\section*{How long does rinse water stay in the film on a spinning wafer?}

A 300 mm wafer lies horizontally and turns at 1000 revolutions per minute. A nozzle near the centre supplies one litre (1000 cm$^3$) of water per minute, which leaves over the edge as a thin film. I would like to know how long the water needs from some inner radius $r_0$ to the edge $R$. The film gets thinner on its way out and its speed changes too, so I don't know which speed to divide by. Does the water next to the wafer take as long as the water at the top? Please derive the answer from the equations of motion.

\section*{Answer}

Divide by the depth-averaged speed, radius by radius. For kinematic viscosity $\nu$, volume flow $Q$ and angular speed $\omega$, the resulting time is
\begin{equation}
\tau=\frac{3\pi}{2Q}\left(\frac{3\nu Q}{2\pi\omega^2}\right)^{1/3}\left(R^{4/3}-r_0^{4/3}\right).
\label{eq:main}
\end{equation}
It is also the mean residence time of the liquid. The top layer needs only $2\tau/3$, and the layers near the wafer need longer. Here is the derivation.

\subsection*{Premises and conventions}

I use cylindrical coordinates that turn with the wafer. The height $z$ is measured upwards from the wafer, and the free surface is at $z=h(r)$. The velocity relative to the wafer has the components $u$ (outwards), $v$ (in the sense of rotation) and $w$ (upwards). The premises are these.

\begin{enumerate}
\item The liquid is Newtonian and incompressible, with constant $\nu$. The flow is steady and axisymmetric.
\item The film is continuous between $r_0$ and $R$. Nothing evaporates and nothing is added there, so the same $Q$ crosses every circle.
\item The liquid sticks to the wafer, and the gas exerts no shear on it: $u=v=0$ at $z=0$, and $\partial u/\partial z=\partial v/\partial z=0$ at $z=h$.
\item The film is thin and its thickness varies slowly with $r$. Pressure gradients along the wafer, from gravity or surface tension, and viscous terms with radial derivatives are left out.
\item The centrifugal term $\omega^2 r$ outweighs the Coriolis and inertial terms in the radial balance. A later section computes the first correction to this premise.
\item The liquid enters at $r_0$ with the velocity profile found below, so no entrance region has to be added.
\end{enumerate}

Under premises 1 and 4 the radial and azimuthal momentum equations read
\begin{equation}
u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}-\frac{v^2}{r}
=\omega^2 r+2\omega v+\nu\frac{\partial^2u}{\partial z^2},
\label{eq:radial}
\end{equation}
\begin{equation}
u\frac{\partial v}{\partial r}+w\frac{\partial v}{\partial z}+\frac{uv}{r}
=-2\omega u+\nu\frac{\partial^2v}{\partial z^2}.
\label{eq:azimuthal}
\end{equation}
The terms $2\omega v$ and $-2\omega u$ are the two components of the Coriolis acceleration, and $\omega^2r$ is the centrifugal acceleration.

\subsection*{Step 1: the velocity profile}

By premise 5, equation \eqref{eq:radial} reduces to a balance of centrifugal and viscous terms:
\begin{equation}
\nu\frac{\partial^2u}{\partial z^2}=-\omega^2r .
\end{equation}
Integrate once over $z$. The shear vanishes at $z=h$, which fixes the constant:
\begin{equation}
\frac{\partial u}{\partial z}=\frac{\omega^2r}{\nu}(h-z).
\end{equation}
Integrate again, with $u=0$ at $z=0$:
\begin{equation}
u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right).
\label{eq:profile}
\end{equation}
The profile is half a parabola, with its greatest speed at the free surface.

\subsection*{Step 2: the thickness}

The flow through a circle of radius $r$ is its circumference times the depth integral of $u$:
\begin{equation}
Q=2\pi r\int_0^h u\,dz
=\frac{2\pi\omega^2r^2}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)
=\frac{2\pi\omega^2r^2h^3}{3\nu}.
\label{eq:flux}
\end{equation}
By premise 2 this $Q$ is the same at every radius. Solving for $h$ gives
\begin{equation}
h(r)=\left(\frac{3\nu Q}{2\pi\omega^2r^2}\right)^{1/3}=A\,r^{-2/3},
\qquad
A=\left(\frac{3\nu Q}{2\pi\omega^2}\right)^{1/3}.
\label{eq:h}
\end{equation}
The film thins outwards as $r^{-2/3}$.

\subsection*{Step 3: the speed to divide by}

The depth-averaged speed $U$ is the flow divided by the area $2\pi rh$ that it crosses:
\begin{equation}
U(r)=\frac{Q}{2\pi rh}=\frac{Q}{2\pi A}\,r^{-1/3}.
\label{eq:U}
\end{equation}
So the mean speed falls outwards, although the centrifugal acceleration grows. The thinning of the film enters the speed as $h^2$, since \eqref{eq:flux} and \eqref{eq:U} together give $U=\omega^2rh^2/(3\nu)$. The factor $r$ there is outweighed by $h^2\propto r^{-4/3}$.

\subsection*{Step 4: the transit time}

A point that moves with speed $U$ crosses $dr$ in the time $dr/U$. Adding these times gives
\begin{equation}
\tau=\int_{r_0}^{R}\frac{dr}{U}
=\frac{2\pi}{Q}\int_{r_0}^{R}r\,h\,dr
=\frac{2\pi A}{Q}\int_{r_0}^{R}r^{1/3}\,dr .
\label{eq:tauint}
\end{equation}
The last integral is $\frac34\left(R^{4/3}-r_0^{4/3}\right)$. With the factor $2\pi A/Q$ in front, this is equation \eqref{eq:main}.

Since $A=h(R)R^{2/3}$, the same result can be written with the thickness at the edge:
\begin{equation}
\tau=\frac{3\pi R^2h(R)}{2Q}\left[1-\left(\frac{r_0}{R}\right)^{4/3}\right].
\label{eq:edgeform}
\end{equation}

The middle expression in \eqref{eq:tauint} has a direct meaning. The integral of $2\pi rh$ over $r$ is the volume $V$ of liquid between $r_0$ and $R$, so $\tau=V/Q$. It is the time in which the supply delivers one film volume.

The dependence on the settings follows from $A/Q$:
\begin{equation}
\tau\propto \nu^{1/3}\,Q^{-2/3}\,\omega^{-2/3}.
\end{equation}
Twice the flow therefore shortens the time by the factor $2^{-2/3}$ and not by $1/2$, because the film becomes thicker by $2^{1/3}$. Twice the spin speed has the same effect on $\tau$, but it does so by making the film thinner by $2^{-2/3}$.

\subsection*{Step 5: do all layers take the same time?}

They don't. Let $\eta=z/h(r)$ be the relative height, from 0 at the wafer to 1 at the surface. Equations \eqref{eq:profile} and \eqref{eq:U} give
\begin{equation}
u=\frac32\,(2\eta-\eta^2)\,U(r).
\label{eq:ueta}
\end{equation}
The share of the flow that runs below the relative height $\eta$ is
\begin{equation}
\varphi(\eta)=\int_0^\eta\frac32(2s-s^2)\,ds=\frac{3\eta^2-\eta^3}{2}.
\label{eq:phi}
\end{equation}
In steady flow no liquid crosses a streamline, so the flow between the wafer and a given streamline is the same at every radius. Thus $\varphi$ is constant along the streamline. Since $\varphi$ increases steadily from 0 to 1 as $\eta$ does, $\eta$ is constant too: each liquid element keeps its relative height while the film thins.

An element at $\eta$ therefore moves at a fixed multiple of $U$ all the way, and its transit time is
\begin{equation}
t(\eta)=\frac{2\tau}{3(2\eta-\eta^2)}.
\label{eq:teta}
\end{equation}
At the surface, $\eta=1$ gives $t=2\tau/3$, the shortest time. Towards the wafer $t$ grows without bound, because the liquid sticks there.

To average over the liquid that enters, weight each layer with its share of the flow, $d\varphi=\frac32(2\eta-\eta^2)\,d\eta$:
\begin{equation}
\int_0^1 t(\eta)\,\frac{d\varphi}{d\eta}\,d\eta=\int_0^1\tau\,d\eta=\tau .
\end{equation}
This proves that $\tau$ is the mean residence time.

Now follow the liquid that crosses $r_0$ at one instant, with no mixing between layers. After a time $t\geq2\tau/3$, the part still on the wafer is the part below the height $\eta_t$ at which \eqref{eq:teta} gives just $t$. Solving $2\eta_t-\eta_t^2=2\tau/(3t)$ for the root between 0 and 1 yields
\begin{equation}
\eta_t=1-\sqrt{1-\frac{2\tau}{3t}},
\qquad
G(t)=\varphi(\eta_t)=\frac{3\eta_t^2-\eta_t^3}{2},
\label{eq:G}
\end{equation}
where $G(t)$ is the remaining fraction. Before $2\tau/3$ nothing has left and $G=1$. At $t=\tau$ the root is $\eta_t=1-1/\sqrt3$, and the remaining fraction is
\begin{equation}
G(\tau)=1-\frac{4}{3\sqrt3}.
\end{equation}
For $t\gg\tau$ we have $\eta_t\to\tau/(3t)$, so
\begin{equation}
G(t)\to\frac32\left(\frac{\tau}{3t}\right)^2=\frac{\tau^2}{6t^2}.
\end{equation}
The remainder falls as a power of time, not exponentially. The time after which a given small fraction of the liquid that crossed $r_0$ at one instant is left follows from \eqref{eq:G}.

\subsection*{Step 6: the first correction from Coriolis and inertia}

Premise 5 can be checked with the solution itself. Define the dimensionless number
\begin{equation}
\varepsilon(r)=\frac{\omega^2h^4}{\nu^2}.
\end{equation}
I now keep the terms of first order in $\varepsilon$.

\textbf{Coriolis term.} The liquid moving outwards lags behind the wafer. The leading balance in \eqref{eq:azimuthal} is $\nu\,\partial^2v/\partial z^2=2\omega u$. With $v=0$ at the wafer and no shear at the surface, two integrations give
\begin{equation}
v=\frac{\omega^3r}{\nu^2}\left(\frac{hz^3}{3}-\frac{z^4}{12}-\frac{2h^3z}{3}\right)
=\omega r\,\varepsilon\left(\frac{\eta^3}{3}-\frac{\eta^4}{12}-\frac{2\eta}{3}\right).
\label{eq:v}
\end{equation}
Hence $v/(\omega r)$ is of order $\varepsilon$. The left side of \eqref{eq:azimuthal} can be found from this $v$. At fixed $\eta$ it varies as $rh^4\propto r^{-5/3}$, so the left side equals $-\frac53uv/r+uv/r=-\frac23uv/r$. Its ratio to $2\omega u$ has the size $|v|/(3\omega r)$, which is of order $\varepsilon$, so it doesn't enter the first correction. In \eqref{eq:radial}, the term $v^2/r$ is of order $\varepsilon^2$ relative to $\omega^2r$ and drops out as well.

\textbf{Inertial term.} The first two terms of \eqref{eq:radial} are the acceleration of an element along its path. The element keeps its $\eta$, and by \eqref{eq:ueta} its speed varies as $U\propto r^{-1/3}$. Therefore
\begin{equation}
u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}
=u\left(\frac{\partial u}{\partial r}\right)_{\eta}=-\frac{u^2}{3r}.
\label{eq:acc}
\end{equation}

\textbf{Corrected flow.} The radial balance is now $-\nu\,\partial^2u/\partial z^2=f$ with
\begin{equation}
f=\omega^2r+2\omega v+\frac{u^2}{3r},
\end{equation}
where the leading $u$ and $v$ go into $f$. To get the flow without solving for the new profile, use $g=hz-z^2/2$. It obeys $g''=-1$, $g(0)=0$ and $g'(h)=0$. Two integrations by parts, whose boundary terms vanish because of these values and premise 3, give
\begin{equation}
\int_0^hu\,dz=-\int_0^hu\,g''\,dz=-\int_0^h\frac{\partial^2u}{\partial z^2}\,g\,dz=\frac1\nu\int_0^hf\,g\,dz .
\end{equation}
The centrifugal part gives $\omega^2rh^3/(3\nu)$, as before. Relative to it, the other two parts contribute
\begin{equation}
3\varepsilon\left[2\int_0^1\left(\frac{\eta^3}{3}-\frac{\eta^4}{12}-\frac{2\eta}{3}\right)\left(\eta-\frac{\eta^2}{2}\right)d\eta
+\frac13\int_0^1\left(\eta-\frac{\eta^2}{2}\right)^3d\eta\right].
\end{equation}
The first integral is $-\frac{34}{315}$ and the second is $\frac{2}{35}$. The sum is $3\varepsilon\left(-\frac{68}{315}+\frac{6}{315}\right)=-\frac{62}{105}\varepsilon$, so
\begin{equation}
Q=\frac{2\pi\omega^2r^2h^3}{3\nu}\left(1-\frac{62}{105}\,\varepsilon\right).
\end{equation}
At given $Q$ the film must be thicker to carry the flow. Because $h$ enters as $h^3$, its relative increase is one third of the relative loss:
\begin{equation}
h=A\,r^{-2/3}\left(1+\frac{62}{315}\,\varepsilon\right),
\qquad
\varepsilon=\frac{\omega^2A^4}{\nu^2}\,r^{-8/3}.
\end{equation}

\textbf{Corrected time.} The relation $\tau=V/Q$ still holds. The extra volume gives the extra time
\begin{equation}
\Delta\tau=\frac{2\pi A}{Q}\,\frac{62}{315}\,\frac{\omega^2A^4}{\nu^2}\int_{r_0}^{R}r^{-7/3}dr,
\qquad
\int_{r_0}^{R}r^{-7/3}dr=\frac34\,\frac{R^{4/3}-r_0^{4/3}}{(r_0R)^{4/3}} .
\end{equation}
Division by \eqref{eq:main} leaves
\begin{equation}
\frac{\Delta\tau}{\tau}=\frac{62}{315}\,\frac{\omega^2A^4}{\nu^2(r_0R)^{4/3}}
=\frac{62}{315}\,\varepsilon\!\left(\sqrt{r_0R}\right).
\label{eq:corr}
\end{equation}
The relative correction is set by $\varepsilon$ at the geometric mean of the two radii. It grows as $r_0$ shrinks, so choose $r_0$ large enough that $\varepsilon(r_0)$ is well below one.

\subsection*{Your wafer in numbers}

The edge is at $R=$ 150 mm, and I take $r_0=$ 50 mm. For the water I use a model liquid with an assumed kinematic viscosity of 1 mm$^2$/s. The spin speed is $\omega=$ 105 s$^{-1}$ and the flow is $Q=$ 16.7 cm$^3$/s.

Equation \eqref{eq:h} gives a thickness of 66.2 $\mu$m at $r_0$ and 31.8 $\mu$m at the edge. Equation \eqref{eq:edgeform} then gives the mean residence time
\begin{equation}
\tau=0.156\ \mathrm{s}.
\end{equation}
The film between the two radii holds $Q\tau=$ 2.59 cm$^3$. The top layer crosses in 0.104 s. Of the liquid that enters at one instant, a fraction of 0.230 is still there after $\tau$, and 1\,\% is left after 0.654 s.

The time $t$ since the liquid crossed $r_0$ runs along the horizontal axis of the plot, which shows the remaining fraction $G(t)$ and its long-time form $\tau^2/(6t^2)$ on logarithmic scales, for $r_0=$ 50 mm, $R=$ 150 mm, $\nu=$ 1 mm$^2$/s, $Q=$ 16.7 cm$^3$/s and $\omega=$ 105 s$^{-1}$. Nothing leaves until $2\tau/3$; then $G$ drops steeply at first and bends towards the straight line of the power law, which it approaches from above.

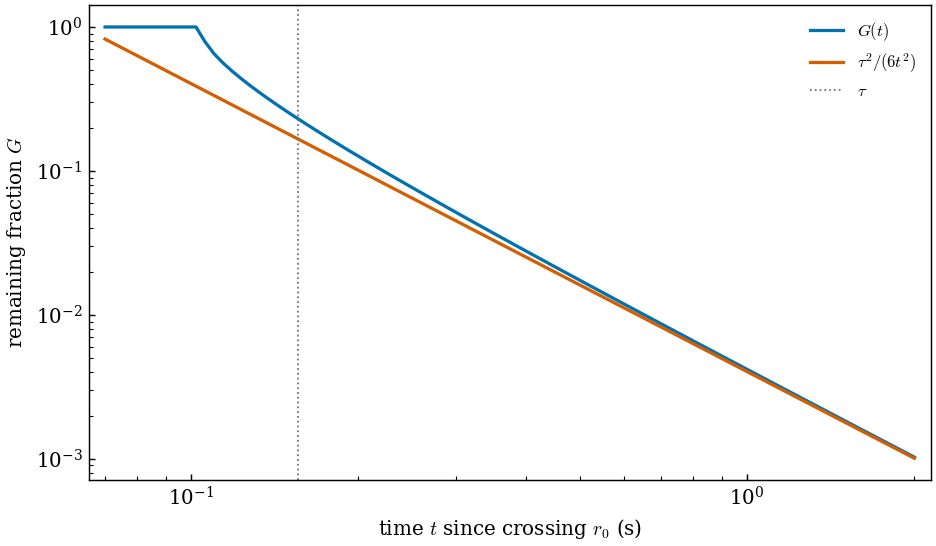

At $r_0$ the number $\varepsilon$ is 0.211. By \eqref{eq:corr}, the first correction from Coriolis and inertia lengthens $\tau$ by the fraction 0.0096, that is, by 1.5 ms.